# When the pins coarsen: constant pinning pressure in an Al film with Al₂Cu particles

Dear colleague,

The growth law for a pinned film contains a limiting grain radius $R_m$ that stays fixed during the anneal. That is an assumption about the precipitates: their drag on the grain boundaries must not change. If the particles coarsen at constant volume fraction, the drag falls and the plateau moves upward. Below I locate the assumption in the derivation, work out the first correction and evaluate it for a model aluminium film pinned by Al₂Cu particles.

## Where the assumption enters

Let $R$ be the mean grain radius, $M$ the boundary mobility and $\gamma$ the boundary energy per area. I take the mean driving pressure as $\gamma/R$, with the geometric factor set to one, and the pinning pressure as $p$. While $\gamma/R>p$, the boundary velocity is

$$\frac{dR}{dt}=M\left(\frac{\gamma}{R}-p\right)=M\gamma\left(\frac1R-\frac1{R_m}\right),\qquad R_m=\frac{\gamma}{p}.$$

The temperature is constant, so $M$ and $\gamma$ are constant too. Now let $p$ also be constant, and write $R_0$ for the resulting limit. With

$$x=\frac{R}{R_0},\qquad t_0=\frac{R_0^2}{M\gamma},\qquad \tau=\frac{t}{t_0},$$

the law becomes $dx/d\tau=(1-x)/x$. The variables separate, and a start from negligible grain size gives

$$\tau=\int_0^x\frac{s}{1-s}\,ds=-x-\ln(1-x).$$

I call this solution $x_0(\tau)$. For small $\tau$ it gives $x_0^2\simeq2\tau$, that is $R^2\simeq2M\gamma t$. For large $\tau$ it gives $1-x_0\simeq e^{-1-\tau}$, an exponential approach with time constant $t_0$.

The separation of variables is the step that needs constant $p$. If $p$ depends on time, the right-hand side contains $\tau$ as well as $x$, and the integral above no longer follows.

## What coarsening does to the pinning pressure

Take randomly placed spherical particles of radius $a$ and volume fraction $f$. A boundary that meets a sphere at angle $\theta$ feels the force $2\pi a\gamma\sin\theta\cos\theta$, whose maximum is $\pi a\gamma$. In Zener's estimate, every particle whose centre lies within $a$ of the boundary contributes this maximum. There are $2a\cdot 3f/(4\pi a^3)$ such particles per area, so

$$p=\frac{3f\gamma}{2a},\qquad R_m=\frac{2a}{3f}.$$

The limiting grain radius is thus proportional to the particle radius when $f$ is constant. For coarsening controlled by volume diffusion, I use the Lifshitz–Slyozov–Wagner law $a^3=a_0^3+Kt$, with constant $K$ and with $a$ read as the mean particle radius. Then

$$R_m(t)=R_0\left(1+\frac{t}{t_c}\right)^{1/3},\qquad R_0=\frac{2a_0}{3f},\qquad t_c=\frac{a_0^3}{K}.$$

The comparison of the two clocks defines the small parameter

$$\varepsilon=\frac{t_0}{3t_c}.$$

The growth law with coarsening pins is

$$\frac{dx}{d\tau}=\frac1x-(1+3\varepsilon\tau)^{-1/3}=\frac1x-1+\varepsilon\tau+O(\varepsilon^2\tau^2).$$

Constant pinning is the case $\varepsilon=0$. The first correction requires $\varepsilon\ll1$ and $\varepsilon\tau\ll1$: the particles must coarsen slowly compared with the grain relaxation, and the anneal must end before they have coarsened much.

## The first correction

Set $x=x_0+\varepsilon x_1$ and keep terms linear in $\varepsilon$:

$$\frac{dx_1}{d\tau}=-\frac{x_1}{x_0^2}+\tau,\qquad x_1(0)=0.$$

It is convenient to use $x_0$ itself as the clock, because $\tau$ is an explicit function of it. I drop the subscript and write $x$ for $x_0$ in this step. Since $d/d\tau=[(1-x)/x]\,d/dx$, the homogeneous equation is

$$\frac{dx_1}{dx}=-\frac{x_1}{x(1-x)},$$

with solution $(1-x)/x$. Writing $x_1=u(x)(1-x)/x$ leaves

$$\frac{du}{dx}=\frac{x^2}{(1-x)^2}\,\tau(x),\qquad
u(x)=\int_0^x\frac{s^2\,[-s-\ln(1-s)]}{(1-s)^2}\,ds.$$

The substitution $z=1-s$ turns the integrand into

$$\left(\frac1{z^2}-\frac2z+1\right)(z-1-\ln z),$$

which has the antiderivative

$$\frac{2+\ln z}{z}+3\ln z+\ln^2z-2z+\frac{z^2}{2}-z\ln z.$$

The limits are $z=1-x$ and $z=1$. With $y=1-x$ and $L=-\ln y$, the result is

$$u=\frac12+2y-\frac{y^2}{2}-\frac{2-L}{y}+(3-y)L-L^2,\qquad x_1=\frac{y\,u}{x}.$$

The corrected grain radius is therefore

$$R(t)\simeq R_0\left[x_0(\tau)+\varepsilon\,x_1(\tau)\right].$$

The integrand of $u$ is positive for $0<s<1$, so the correction is positive at every later time: coarsening pins give larger grains throughout the anneal.

Two limits show how the correction grows.

**Early.** For small $x$ the integrand is $s^4/2$ to leading order. Hence $u\simeq x^5/10$ and $x_1\simeq x^4/10\simeq 2\tau^2/5$. Relative to $x_0\simeq\sqrt{2\tau}$, the correction is $(\sqrt2/5)\,\varepsilon\tau^{3/2}$. It vanishes as $\tau\to0$, so the early parabolic law keeps its coefficient.

**Late.** As $y\to0$, the formula gives $x_1\to L-2$. Because $L=\tau+x_0$, this means $x_1\simeq\tau-1$, and

$$R\simeq R_0\left[1+\varepsilon\left(\frac{t}{t_0}-1\right)\right].$$

To the same order, the moving limit is $R_m(t)\simeq R_0(1+\varepsilon t/t_0)$. The grain radius follows this limit with a delay of one time constant $t_0$. The exponential approach has become an approach to a rising line.

## Size in the aluminium film

All material parameters of this example are assumed, so the results belong to the model film. The particles have an assumed initial radius of 15 nm and an assumed volume fraction of 0.02. The assumed product $M\gamma$ is 100 nm²/s, and the assumed coarsening constant $K$ is 0.05 nm³/s. These give:

- initial limiting radius $R_0$: 500 nm
- grain relaxation time $t_0$: 2500 s
- particle coarsening time $t_c$: 67500 s
- small parameter $\varepsilon$: 0.0123

For each time I obtain $x_0$ from the inverse of the constant-pinning solution,

$$x_0=1+W_0\!\left(-e^{-1-\tau}\right),$$

where $W_0$ is the principal branch of the Lambert function, and insert it in $x_1$.

| Anneal time (s) | $R$ with constant pinning (nm) | First correction (nm) | Corrected $R$ (nm) |
|---|---|---|---|
| 2500 | 421 | 1.92 | 423 |
| 5000 | 474 | 6.38 | 480 |
| 10000 | 497 | 18.2 | 515 |
| 20000 | 500 | 43.2 | 543 |

Consider the anneal of 10000 s. The correction is 3.64 percent of $R_0$. With constant pinning, the grains would still be 3.39 nm short of the plateau. The correction is larger than this remaining gap, so the corrected radius lies above the limit that the initial particles would set.

The crossing of that initial limit can be found directly. Setting $x_0+\varepsilon x_1=1$ and using $x_1=u(1-x_0)/x_0$ gives

$$\varepsilon\,u(x_0)=x_0.$$

For the model film, the solution corresponds to $t$ = 7080 s. Under constant pinning, $x_0<1$ at every finite time, so this crossing does not occur.

The corrected grain radius crosses $R_0$ and keeps rising, while the radius under constant pinning levels off just below it. Both are plotted against anneal time for $a_0$ = 15 nm, $f$ = 0.02, $M\gamma$ = 100 nm²/s and $K$ = 0.05 nm³/s, together with the moving limit $R_0(1+\varepsilon t/t_0)$. At late times the corrected curve runs parallel to this limit and stays below it.

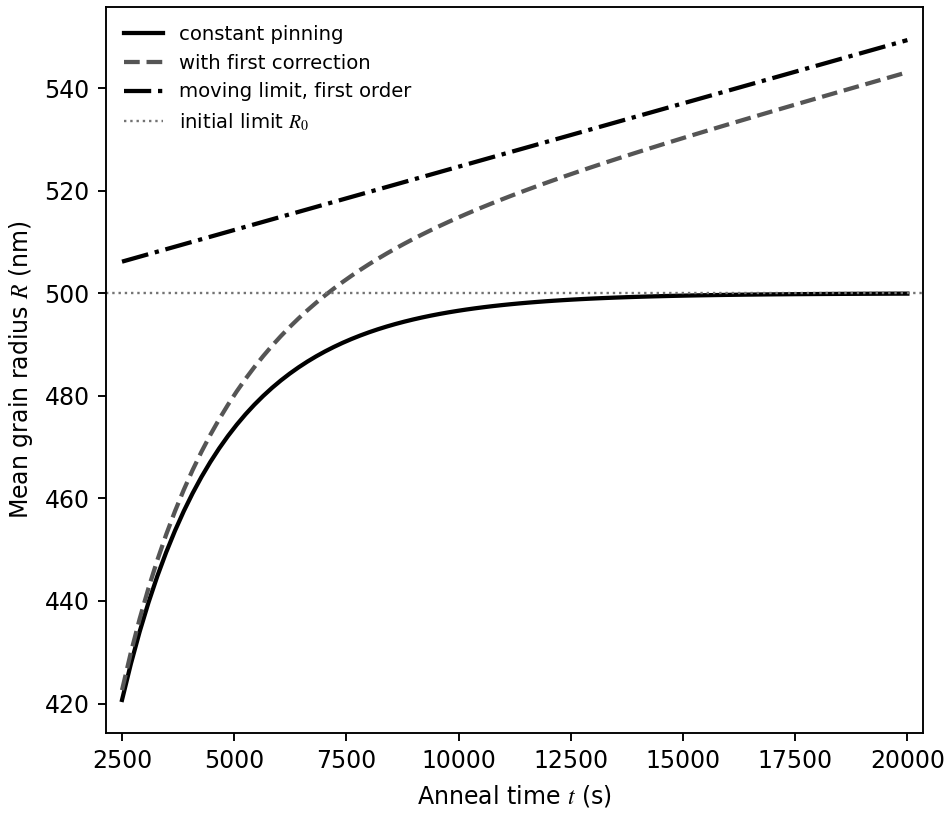

The next order tells how far the last row of the table can be trusted. The expansion of the pinning term is

$$(1+3\varepsilon\tau)^{-1/3}=1-\varepsilon\tau+2\varepsilon^2\tau^2+\dots$$

At late times, after dropping terms that decay as $e^{-\tau}$ times powers of $\tau$, the second-order part $x_2$ obeys

$$\frac{dx_2}{d\tau}=-x_2+(\tau-1)^2-2\tau^2,$$

whose non-decaying solution is $x_2=1-\tau^2$. At 20000 s the contribution $R_0\varepsilon^2x_2$ is −4.80 nm, against a first correction of 43.2 nm. It has the opposite sign and a smaller magnitude.

## What this means for your data

Within the late-time range of the first-order result, plot $R$ against $t$. The model predicts a straight line with slope

$$\frac{dR}{dt}=\frac{R_0}{3t_c}=\frac{R_0K}{3a_0^3},$$

which is 0.00247 nm/s for the parameters above. Extended backward, the line reaches $R=R_0$ at $t=t_0$. If $R_0$ is known from the initial particle radius and volume fraction, the intercept therefore gives the relaxation time, and the slope gives the coarsening time.

A fit with a constant plateau cannot represent this line. If its plateau is set equal to the radius measured at a late time $t$, it returns $R_0[1+\varepsilon(t/t_0-1)]$ in place of $R_0$. The fitted value then depends on when the anneal was stopped. Two late anneals of different length, at the same temperature and with the same initial particles, reveal the drift: their radii differ by the slope times the difference in time, whereas constant pinning gives a difference that decays exponentially.

The particle radius provides a second test. Measure $a$ at the beginning and end of the anneal, with $f$ unchanged. Under the Zener estimate, the ratio of the two radii is the ratio of the final to the initial grain limit. If the ratio is one and the radius stayed constant in between, the original solution applies with its fixed $R_m$. If the ratio exceeds one by a small amount, $\varepsilon t/t_0$ equals that excess to first order, and the formula for $x_1$ supplies the correction to the grain radius.